# Keep the on-site term in the l = 0 structure constant

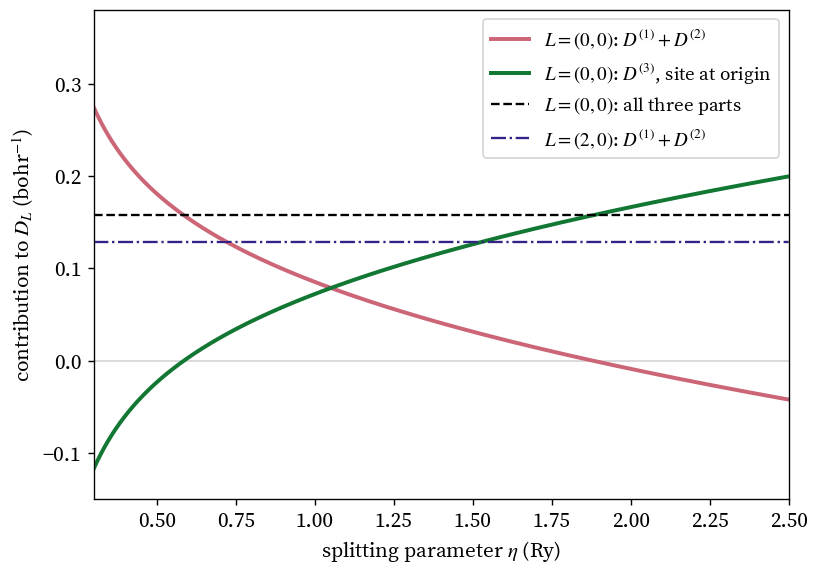

Dear Nomvula,

You asked whether you can leave the on-site term out of your KKR code by choosing the Ewald parameter $\eta$ well. My answer is no: add the term, to $D_{00}$ only, and leave $\eta$ at 1 Ry.

The figure is for free-electron structure constants $D_L$, $L=(l,m)$, on a bcc lattice with $a=6$ bohr, at energy $E=0.5$ Ry and one general Bloch vector. $D^{(1)}$ is the reciprocal-space sum, $D^{(2)}$ the real-space sum over all sites except the origin, and $D^{(3)}$ the on-site term.

**Why the term exists.** The reciprocal sum describes waves from Gaussian sources, one on each site, which get narrower as $\eta$ grows. The real-space sum turns those Gaussians back into points, but it skips the origin. So the salmon curve belongs to a crystal in which every source is a point except the one you are sitting on. The narrower that remaining Gaussian, the more negative its field at its own centre, and the curve falls.

Between $\eta=0.5$ and 2 Ry it drops from about 0.18 to about $-0.01$ bohr$^{-1}$. Over the same interval the green curve climbs from about $-0.02$ to 0.17. Both changes are 0.19 bohr$^{-1}$, which is more than the whole structure constant. The height of the dashed line is the number your code should return for $L=(0,0)$ with these inputs, provided you also subtract the standing wave $-\cos(\kappa r)/(4\pi r)$, $\kappa=\sqrt E$, from the Green function.

**Why it vanishes for $l=2$.** The leftover Gaussian is spherical about the point where you expand, so it has no $l=2$ part to get wrong. That is why the dash-dotted line is level with only two parts in it. It also means that a passing $\eta$ test for $D_{20}$ says nothing about whether your $D_{00}$ is complete.

**Why a special $\eta$ won't save you.** There is one value where the trick works. Find where the green curve passes through zero and go straight up: the salmon curve meets the dashed line there. Call that value $\eta_0$.

The trouble starts when you scan the energy. The on-site term contains neither the lattice nor the Bloch vector, and it has the form

$$D^{(3)}_{00}(E,\eta)=\sqrt{\eta}\,f(E/\eta),$$

where $f$ is a fixed function. One green curve therefore serves for every positive energy, after rescaling. Halving the energy at fixed $\eta$ gives

$$D^{(3)}_{00}(E/2,\eta)=\frac{D^{(3)}_{00}(E,2\eta)}{\sqrt2}.$$

So to see what you would be neglecting at $E=0.25$ Ry with $\eta$ still at $\eta_0$, go to $2\eta_0$ on the axis and read the green curve. I get 0.093, and $0.093/\sqrt2\approx0.066$ bohr$^{-1}$. An omission that costs nothing at 0.5 Ry has become a sizeable error at 0.25 Ry. Nor would it stay in the s channel: $D_{00}$ enters every diagonal element of the KKR matrix, so the s, p and d elements would all shift by the same amount, at every Bloch vector. That looks just like a change in the atoms' scattering, which makes it hard to spot.

You could make $\eta$ follow the energy, since the zero sits at a fixed ratio $E/\eta$. But then $\eta$ shrinks as $E$ falls towards zero, and the real-space sum needs more and more shells. Below $E=0$ the term is positive for every $\eta$, so there is no zero left to use.

The term itself is a short series:

$$D^{(3)}_{00}=-\frac{\sqrt\eta}{2\pi}\sum_{n=0}^{\infty}\frac{(E/\eta)^n}{n!\,(2n-1)}.$$

At $E/\eta=0.5$ five terms are plenty. If you later put several atoms in the cell, add it only to the $D_{00}$ that links a sublattice to itself. Between different sublattices no source sits at the expansion point, and the real-space sum then runs over all sites.

Once it's in, repeat your run at $\eta=0.5$, 1 and 2 Ry. $D_{00}$ should stay as level as $D_{20}$ does now.

Best wishes,
Ilkka